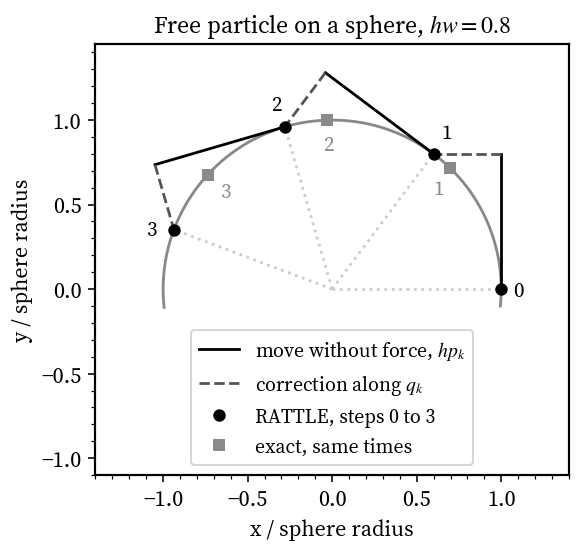

When Andersen introduced RATTLE in 1983, the aim was to run molecular dynamics with rigid bonds. The bond vector of a freely rotating diatomic then moves on a sphere, like the single particle here, which has speed $w$ on a unit sphere and is advanced with time step $h$. What matters in practice is the angle it turns per step, because that sets the rotation frequency the simulation reports.

Follow the particle from black point 0. It first moves straight along the tangent, a distance $hw$, as if no constraint existed. The constraint force then returns it to the sphere along the first dashed leg. Compare that leg with the dotted radius to point 0: the force takes its direction from the position just left. It therefore cannot change the height already gained, and the particle lands at an angle $\theta$ with

$$\sin\theta = hw .$$

A final correction, not drawn separately, makes the momentum tangent again, and the next step begins. The three solid legs are equally long, so the particle starts each step with the same speed. Its energy, all kinetic, is exact.

Its timing is not. Now compare each black point with the grey square of the same number, and watch the gap from 1 to 3. Every step adds the same error: the particle turns by $\arcsin 0.8 \approx 0.93$ rad where the true motion covers $0.80$ rad. A rotational line computed from this run would lie about 16% too high in frequency, while the energy log looked perfect.

For small steps the relative frequency error is close to $(hw)^2/6$. At $hw = 0.1$ it is about 0.17%, and halving the step divides it by four. For a free rotor, then, the time step should be chosen from the phase error you can accept, since energy conservation gives no warning. The hard limit is $hw = 1$: with a solid leg longer than the radius, a line drawn parallel to the old radius misses the circle, and the step has no solution.